# Facet segregation: the adsorbed layer and the melt in front of it

A germanium crystal grows from a gallium-doped melt on a flat (111) facet. The facet advances layer by layer. What fraction of the gallium concentration at the interface ends up in the solid?

## Conventions and premises

Concentrations are numbers of gallium atoms per volume: $C_s$ in the buried solid, $C_i$ in the melt at the interface, $C_b$ in the stirred melt. Two ratios must be kept apart:

$$k_f=\frac{C_s}{C_i}\quad\text{(facet value)},\qquad K=\frac{C_s}{C_b}\quad\text{(effective value)}.$$

The model rests on these premises:

- Layers of equal height $h$ follow each other at regular intervals, and the mean growth rate normal to the facet is $v$.
- A fresh layer has the concentration $k_aC_i$. While exposed, it relaxes by a first-order law with time constant $\tau$ toward $kC_i$, where $k$ is the bulk distribution coefficient.
- $C_i$ is constant, $\tau$ does not depend on $v$, and a buried layer keeps its composition.
- Melt and solid have equal densities. Transport in the melt is steady and one-dimensional, averaged over the layer period. Diffusion with coefficient $D$ acts across a layer of thickness $\delta$, beyond which the melt has concentration $C_b$.

The growth rate is 0.02 mm/s and the stirred melt holds 10¹⁸ cm⁻³ of gallium. The other values are assumed, so the numerical results belong to the model:

| Assumed parameter | Value |
|---|---|
| $k$ | 0.09 |
| $k_a$ | 0.2 |
| $h$ | 0.33 nm |
| $\tau$ | 2 × 10⁻⁵ s |
| $\delta$ | 0.1 mm |
| $D$ | 10⁻⁴ cm²/s |

## An attempt that is wrong

**The following attempt ends in a wrong answer. Look for the line that breaks it.**

**Line 1.** Let $z$ point from the interface into the melt, and let $\kappa=C_s/C_i$ be the ratio at the interface. In the frame of the interface, the solute flux toward the solid equals the flux built into it:

$$D\frac{dC}{dz}+vC=vC_s .$$

**Line 2.** With $C(0)=C_i$ the solution is

$$C(z)=C_s+(C_i-C_s)e^{-vz/D}.$$

**Line 3.** Setting $C(\delta)=C_b$ and $C_s=\kappa C_i$ gives

$$K(\kappa)=\frac{C_s}{C_b}=\frac{\kappa}{\kappa+(1-\kappa)e^{-v\delta/D}} .$$

**Line 4.** "The facet takes up more gallium because rejected gallium piles up in front of it. So I insert $\kappa=k$, and the result is the facet value":

$$k_f=\frac{k}{k+(1-k)e^{-v\delta/D}}\qquad\textbf{(wrong)}.$$

With the values above, this gives $k_f=$ 0.108, which is **wrong**.

## The symptom

**Stop and predict.** Suppose a fresh layer starts with $k_a=k$. What should the facet value be?

The layer starts at its target, so it has nothing to relax. It is buried with $k_f=k$. The wrong formula does not contain $k_a$, and it still returns 0.108 instead of 0.09.

**Predict again.** Return to $k_a\neq k$ and stir so strongly that $\delta\to0$. What happens to the two answers?

The wrong formula goes to $k$. But $\delta$ appears nowhere in the premises for the exposed layer. That layer still starts at $k_aC_i$ and has a finite time to relax. First-order relaxation leaves part of the initial difference after any finite time, so $k_f$ cannot equal $k$.

## The faulty line

Lines 1 to 3 follow from the transport premises. Line 4 fails. It inserts $\kappa=k$, which claims that $C_s/C_i=k$. It then gives the name $k_f$, defined as $C_s/C_i$, to the output $C_s/C_b$.

The pile-up changes $C_i$ relative to $C_b$. The facet effect changes $C_s$ relative to $C_i$. The first is a process in the melt, the second a process in the exposed layer.

## The mended derivation

**Predict the first step.** Which clock decides how far a layer relaxes?

It is the time between deposition and burial. In a time $t$ the facet advances by $vt$ and adds $vt/h$ layers, so one layer is exposed for

$$t_b=\frac{h}{v}.$$

Here $t_b=$ 1.65 × 10⁻⁵ s.

Let $\kappa(t)$ now be the ratio of the exposed layer's concentration to $C_i$. The relaxation premise reads

$$\frac{d\kappa}{dt}=-\frac{\kappa-k}{\tau},\qquad \kappa(0)=k_a .$$

**Predict the sign.** If $k_a>k$, does the exposed layer gain or lose gallium?

The right-hand side is negative, so it loses gallium. For $k_a\neq k$, separate the variables and integrate from deposition to burial:

$$\int_{k_f}^{k_a}\frac{d\kappa}{\kappa-k}=\frac{t_b}{\tau}
\quad\Rightarrow\quad
\ln\frac{k_a-k}{k_f-k}=\frac{h}{v\tau}.$$

Solving for $k_f$ gives the Hall adsorption law:

$$\boxed{k_f=k+(k_a-k)\,e^{-h/(v\tau)}}$$

For $k_a=k$ it gives $k_f=k$, as the first symptom demanded.

**Check the limits before reading on.** What remains for very slow and very fast growth?

- For $v\to0$ the exposure time grows without bound, and $k_f\to k$.
- For $v\to\infty$ the layer is buried at once, and $k_f\to k_a$. The wrong formula goes to 1 in this limit at fixed $\delta$ and $D$.

The slope shows a further difference:

$$\frac{dk_f}{dv}=(k_a-k)\frac{h}{v^2\tau}e^{-h/(v\tau)} .$$

Its sign is that of $k_a-k$. The wrong formula rises with $v$ for every $k$ between 0 and 1.

Growth rate $v$ is varied in the plot of both formulas, while $k=$ 0.09, $k_a=$ 0.2, $h=$ 0.33 nm, $\tau=$ 2 × 10⁻⁵ s, $\delta=$ 0.1 mm and $D=$ 10⁻⁴ cm²/s stay fixed. The adsorption law stays between $k$ and $k_a$, whereas the wrong formula climbs past $k_a$.

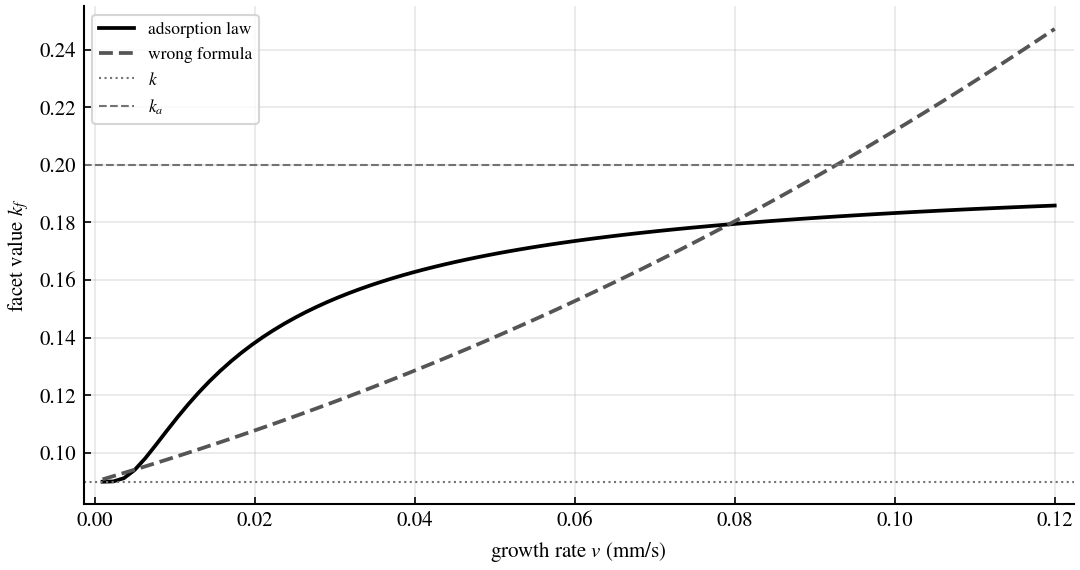

## The size of the error

The exponent is $h/(v\tau)=$ 0.825, and the law gives $k_f=$ 0.138. The wrong answer, 0.108, is too low by 22 %.

**Predict the last step.** The melt concentration is known as $C_b$, not as $C_i$. How do the two effects combine?

Line 3 holds for any interface ratio, so the facet value goes in as $\kappa=k_f$:

$$K_f=\frac{k_f}{k_f+(1-k_f)e^{-v\delta/D}} .$$

| | Wrong attempt | Mended |
|---|---|---|
| $C_s/C_i$ | 0.108 | 0.138 |
| $C_s/C_b$ | 0.108 | 0.164 |
| $C_s$ in cm⁻³ | 1.08 × 10¹⁷ | 1.64 × 10¹⁷ |

The wrong attempt puts the gallium concentration in the facet region too low by 34 %.

## Try it yourself

**1.** At which growth rate does a buried layer keep half of its initial difference $k_a-k$?

*Answer.* Setting $e^{-h/(v\tau)}=1/2$ gives $v=h/(\tau\ln2)=$ 0.0238 mm/s.

**2.** Change the assumed starting coefficient to $k_a=$ 0.05 and leave the rest as it was. Predict on which side of $k$ each formula falls, then calculate.

*Answer.* The adsorption law gives 0.0725, below $k=$ 0.09. The wrong formula stays at 0.108, above $k$. Here the slip reverses the sign of the facet effect.

**3.** Stirring halves $\delta$ at fixed $v$, $D$ and $C_b$. Which of $k_f$ and $K_f$ changes?

*Answer.* $k_f$ stays at 0.138, because $\delta$ does not enter it. $K_f$ falls from 0.164 to 0.151, because less gallium piles up at the interface.